# Appendix: Picht's transformation and the converging action of round electrostatic lenses

## A.1 Statement and conventions

An electron of charge $-e$ and mass $m$ moves through a static, rotationally symmetric electric field with axis $z$. The potential $\Phi(r,z)$ is counted from the value at which the electron would be at rest, so that its kinetic energy is $e\Phi$. On the axis $\Phi(0,z)=V(z)$. The premises are:

- $V(z)>0$ everywhere, so the electron is nowhere reflected;
- there is no charge on or near the axis;
- the motion is nonrelativistic and lies in a plane through the axis, with $r$ the signed distance from the axis in that plane;
- $r$ and $r'$ are kept to first order in the equation of motion (a prime is $d/dz$);
- the lens field occupies $z_1\le z\le z_2$, with length $L=z_2-z_1$. Outside, the field is set to zero, with $V=V_1$ in front and $V=V_2$ behind. $V'$ is continuous, hence zero at both edges, and $V''$ is piecewise continuous.

Define
$$R=rV^{1/4},\qquad T(z)=\frac{3}{16}\left(\frac{V'}{V}\right)^2,\qquad J=\int_{z_1}^{z_2}T\,dz .$$

The result has two parts. First, every paraxial ray obeys
$$R''+T(z)\,R=0. \tag{1}$$
Second, if $V$ is not constant and the lens is thin in the sense $LJ<1$, a ray that enters parallel to the axis leaves it inclined towards the axis. The lens converges, whether its electrode retards or accelerates the electron.

## A.2 First derivation: force and direct integration

**Radial force.** Apply Gauss's law to a charge-free cylinder of small radius $r$ and length $dz$ about the axis. To leading order in $r$,
$$2\pi r\,dz\,E_r+\pi r^2\,\frac{dE_z}{dz}\,dz=0 .$$
With $E_z=-V'$ this gives $E_r=\tfrac12 rV''$, and Newton's law reads
$$m\ddot r=-eE_r=-\frac{e}{2}V''r .$$

**Elimination of time.** Energy conservation gives, to the same order, $m\dot z^2/2=eV$. Differentiating with respect to $z$ yields $\dot z\,(\dot z)'=eV'/m$. Therefore
$$\ddot r=\dot z\,\frac{d}{dz}(\dot z\,r')=\frac{2e}{m}\,V\,r''+\frac{eV'}{m}r' .$$
Equating this to the force per mass and dividing by the coefficient of $r''$ gives the paraxial equation
$$r''+\frac{V'}{2V}r'+\frac{V''}{4V}r=0. \tag{2}$$

**Removal of the first derivative.** Put $r=gR$ with an unknown function $g(z)$. Equation (2) becomes
$$R''+\left(\frac{2g'}{g}+\frac{V'}{2V}\right)R'+\left(\frac{g''}{g}+\frac{V'}{2V}\frac{g'}{g}+\frac{V''}{4V}\right)R=0 .$$
The coefficient of $R'$ vanishes if $g'/g=-(V'/V)/4$, which $g=V^{-1/4}$ satisfies. Then
$$\frac{g''}{g}=\left(\frac{g'}{g}\right)'+\left(\frac{g'}{g}\right)^2=-\frac{V''}{4V}+\frac{5}{16}\left(\frac{V'}{V}\right)^2 ,$$
$$\frac{V'}{2V}\frac{g'}{g}=-\frac18\left(\frac{V'}{V}\right)^2 .$$
The terms in $V''$ cancel. The remainder is $\tfrac5{16}-\tfrac2{16}=\tfrac3{16}$ times $(V'/V)^2$, which is equation (1).

**Sign of the exit slope.** Let a ray enter with $r(z_1)=r_1>0$ and $r'(z_1)=0$. Since
$$R'=V^{1/4}\left(r'+\frac{V'}{4V}r\right)$$
and $V'(z_1)=0$, also $R'(z_1)=0$. Integration of (1) gives
$$R'(z)=-\int_{z_1}^{z}T(s)R(s)\,ds .$$
As long as $R>0$, the slope $R'$ is not positive, so $R\le R_1=R(z_1)$. Hence $R'\ge -R_1J$, and a second integration gives
$$R(z)\ge R_1\,[1-(z-z_1)J] .$$
For $LJ<1$ the right-hand side stays positive up to $z_2$, so $R$ has no first zero within the lens. At the exit $V'=0$, and therefore
$$r'(z_2)=-V_2^{-1/4}\int_{z_1}^{z_2}TR\,dz<0 .$$
The ray leaves above the axis and heads towards it.

**Focal length.** Define the image-side focal length by $1/f=-r'(z_2)/r_1$. Then
$$\frac1f=\left(\frac{V_1}{V_2}\right)^{1/4}\int_{z_1}^{z_2}T\,\frac{R}{R_1}\,dz. \tag{3}$$
Because $1-LJ\le R/R_1\le1$,
$$(1-LJ)\,J\le\left(\frac{V_2}{V_1}\right)^{1/4}\frac1f\le J. \tag{4}$$
In the limit $LJ\to0$ this becomes the thin-lens formula
$$\frac1f=\frac{3}{16}\left(\frac{V_1}{V_2}\right)^{1/4}\int_{z_1}^{z_2}\left(\frac{V'}{V}\right)^2dz. \tag{5}$$
For an einzel lens $V_1=V_2$, and the prefactor with the fourth root is 1.

## A.3 Second derivation: least action and a comparison path

**Quadratic action.** At fixed total energy, Maupertuis's principle makes $\int p\,ds$ stationary between fixed end points, with $p=\sqrt{2me\Phi}$ and $ds=\sqrt{1+r'^2}\,dz$. Near the axis write $\Phi=V+c\,r^2+\dots$. Laplace's equation at $r=0$ requires $V''+4c=0$, so $c=-V''/4$. Expansion to second order in $r$ and $r'$ gives
$$\frac{p}{\sqrt{2me}}\frac{ds}{dz}=\sqrt V+F,\qquad F=\frac{\sqrt V}{2}r'^2-\frac{V''}{8\sqrt V}r^2 .$$
The term $\sqrt V$ does not depend on the path $r(z)$, so $\int F\,dz$ must be stationary.

**Choice of variable.** Ask for a variable $R=r/g$ in which the coefficient of $R'^2$ is the constant $\tfrac12$. This demands $\sqrt V\,g^2=1$, so again $R=rV^{1/4}$, now as a condition on the action. Substitution gives
$$F=\frac12R'^2-\frac{V'}{4V}RR'+\frac1{32}\left(\frac{V'}{V}\right)^2R^2-\frac{V''}{8V}R^2 .$$
The mixed term can be written as
$$-\frac{V'}{4V}RR'=-\frac{d}{dz}\left(\frac{V'}{8V}R^2\right)+\frac18\left[\frac{V''}{V}-\left(\frac{V'}{V}\right)^2\right]R^2 .$$
The terms in $V''$ cancel, and $\tfrac1{32}-\tfrac18=-\tfrac3{32}$. Hence
$$F=\frac12R'^2-\frac12TR^2-\frac{d}{dz}\left(\frac{V'}{8V}R^2\right). \tag{6}$$
The total derivative does not affect the variation with fixed end points. The Euler–Lagrange equation of the rest is $R''+TR=0$, which is equation (1).

**No crossing in a thin lens.** Let $u(z)$ be the solution of (1) with $u(z_1)>0$ and $u'(z_1)=0$. Suppose that it first vanished at some $c\le z_2$. Multiplying (1) by $u$ and integrating by parts from $z_1$ to $c$ gives
$$\int_{z_1}^{c}u'^2dz=\int_{z_1}^{c}Tu^2dz .$$
Since $u(z)=-\int_z^c u'\,ds$, the Cauchy–Schwarz inequality gives $u^2\le L\int_{z_1}^{c}u'^2dz$. Together these yield
$$\int_{z_1}^{c}u'^2dz\le LJ\int_{z_1}^{c}u'^2dz .$$
The integral is positive because $u$ falls from a positive value to zero, so $LJ\ge1$. For $LJ<1$ there is therefore no crossing.

**Comparison path.** With $u>0$ throughout the lens, $w=u'/u$ is finite. It obeys $w'=-T-w^2$ and $w(z_1)=0$. For any smooth path $y(z)$ this gives the identity
$$y'^2-Ty^2=(y'-wy)^2+\frac{d}{dz}(wy^2). \tag{7}$$
Integration over the lens gives
$$\int_{z_1}^{z_2}(y'^2-Ty^2)\,dz\ge w(z_2)\,y(z_2)^2 .$$
Now take the constant path $y=1$. The left-hand side is $-J$, hence $w(z_2)\le-J$. At the exit $V'=0$, so $w=R'/R=r'/r$ there, and
$$-\frac{r'(z_2)}{r(z_2)}\ge J>0. \tag{8}$$
The ray leaves towards the axis and meets it at a distance $d=-r(z_2)/r'(z_2)\le1/J$ behind the exit edge. Convergence thus follows from the action of one straight line in the variable $R$.

## A.4 A decelerating einzel lens

Take electrons of 5 keV, so that $V_1=V_2=V_0$ with $V_0$ = 5 kV. The model lens has the axial potential
$$V(z)=V_0\left[1-k\cos^2\frac{\pi z}{2\ell}\right],\qquad |z|\le\ell,\qquad k=1-\frac{V_m}{V_0},$$
where $V_m$ is the potential at the centre. The assumed values are $\ell$ = 10 mm and $V_m$ = 3 kV. The centre retards the electron, so $0<k<1$.

With $\theta=\pi z/\ell$ and $A=(2-k)/k$,
$$\frac{V'}{V}=\frac{\pi}{\ell}\,\frac{\sin\theta}{A-\cos\theta} .$$
Integration by parts gives
$$\int_{-\pi}^{\pi}\frac{\sin^2\theta\,d\theta}{(A-\cos\theta)^2}=\int_{-\pi}^{\pi}\frac{\cos\theta\,d\theta}{A-\cos\theta}=2\pi\left(\frac{|A|}{\sqrt{A^2-1}}-1\right).$$
With $\sigma=\sqrt{V_m/V_0}=\sqrt{1-k}$ the bracket equals $(1-\sigma)^2/(2\sigma)$, and
$$J=\frac{3\pi^2}{16\,\ell}\,\frac{(1-\sigma)^2}{\sigma}. \tag{9}$$
The formula also holds for $k<0$, an accelerating centre. It is positive for every $\sigma>0$ other than 1.

For comparison, a second model lens has the same $\ell$ and an assumed central potential of 7 kV, shifted by the same amount in the opposite direction.

| Central potential (kV) | $J$ (1/m) | $LJ$ | $1/J$ (mm) |
|---|---|---|---|
| 3 (decelerating) | 12.1 | 0.243 | 82.4 |
| 7 (accelerating) | 5.25 | 0.105 | 190 |

Both lenses satisfy $LJ<1$ and converge. For these equal and opposite shifts the decelerating lens has the larger $J$.

Equation (9) gives $J$ as a function of the central potential $V_m$, plotted here for fixed $V_0$ = 5 kV and $\ell$ = 10 mm. The curve touches zero only at $V_m=V_0$, where the lens field vanishes, and is positive on both sides. It rises more steeply on the decelerating side, $V_m<V_0$, than on the accelerating side.

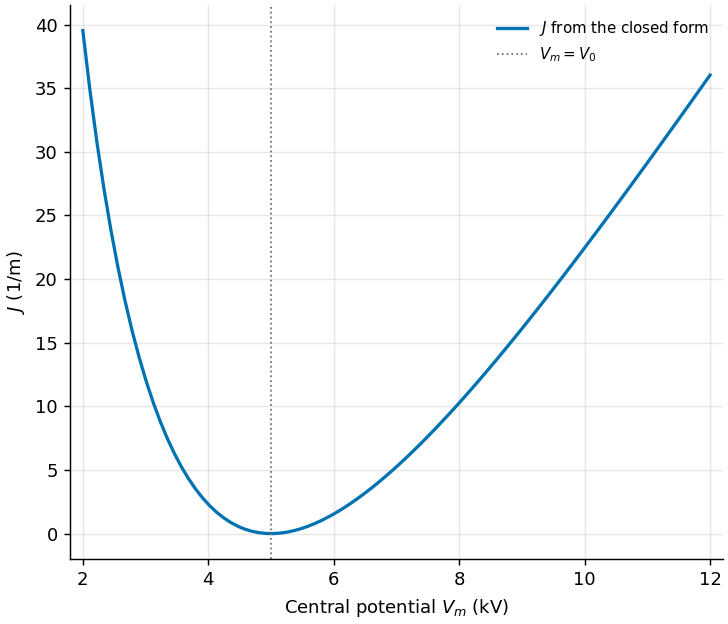

**Bounds on the focal length.** Integrating $R'$ once more and using $R\le R_1$ gives $R/R_1\ge1-\int_{z_1}^{z}(z-s)T(s)\,ds$. Inserted in (3), this sharpens the lower bound of (4) for an einzel lens to
$$J-K\le\frac1f\le J,\qquad K=\int_{z_1}^{z_2}T(z)\int_{z_1}^{z}(z-s)T(s)\,ds\,dz .$$
For the decelerating lens, $f$ lies between 82.4 mm and 85.3 mm. Central differences applied to the untransformed equation (2), with 60 steps across the lens, give $f$ = 85 mm and $d$ = 75 mm. These values satisfy $d<1/J<f$, as (4) and (8) require.

**Local divergence, net convergence.** At the two edges of the decelerating lens $V''=-\pi^2kV_0/(2\ell^2)<0$, so the radial force there points away from the axis. At the centre $V''$ has the opposite sign and the force points inwards. Equation (1) shows that the inward action prevails for the complete lens.

**An accelerating twin.** Replace $V$ by $\hat V=V_0^2/V$. Then $\hat V'/\hat V=-V'/V$, so $T$ is unchanged. The edge values $\hat V=V_0$ and $\hat V'=0$ are unchanged as well. The two lenses therefore transfer $(r,r')$ from entrance to exit identically in the paraxial approximation. The twin of the decelerating model lens has a central potential of 8.33 kV.

## A.5 Which variable may be held constant

Formula (5) holds $R$ constant through the lens; holding $r$ constant gives another coefficient. For an einzel lens write $V=V_0(1+\varepsilon\eta)$, with $\eta=\eta'=0$ at the edges and $\varepsilon$ small. Equation (2) is equivalent to $(\sqrt V\,r')'=-V''r/(4\sqrt V)$, so
$$\frac1f=\frac{\varepsilon}{4}\int_{z_1}^{z_2}\eta''\,(1+\varepsilon\eta)^{-1/2}\,\frac{r}{r_1}\,dz .$$
By (1), $R/R_1=1+O(\varepsilon^2)$, hence $r/r_1=(1+\varepsilon\eta)^{-1/4}+O(\varepsilon^2)$. The integral of $\eta''$ vanishes, and the next order gives
$$\frac1f=-\frac{3\varepsilon^2}{16}\int_{z_1}^{z_2}\eta\,\eta''dz=\frac{3\varepsilon^2}{16}\int_{z_1}^{z_2}\eta'^2dz ,$$
in agreement with (5). Setting $r=r_1$ instead would leave the exponent $-\tfrac12$ alone and give the coefficient $\tfrac18$, which is two thirds of the correct one. The first-order change of $r$ inside the lens supplies the missing $\tfrac1{16}$.

## A.6 What each route assumes

Both routes use the premises of A.1: a static round field without charge near the axis, $V>0$, nonrelativistic motion, first-order rays and field-free outer regions. Both use $LJ<1$ to exclude a crossing inside the lens.

**The first route** assumes Newton's law for the radial motion, Gauss's law for the radial field and energy conservation for the axial speed. It treats the ray as an initial-value problem. Its integral equation bounds the power $1/f$ from both sides and yields the thin-lens formula (5) in the limit $LJ\to0$.

**The second route** assumes Maupertuis's principle at fixed energy and Laplace's equation for the potential to second order in $r$. It needs no radial force and no elimination of time. The principle supplies a stationary action; the inequality needed for convergence is proved by the square in (7). The route bounds the distance $d$ from the exit edge to the axis crossing, without holding $R$ constant along the actual ray.

In both routes the sign of the lens action rests on the same fact: the electrode voltage enters $T$ through the square of $V'/V$.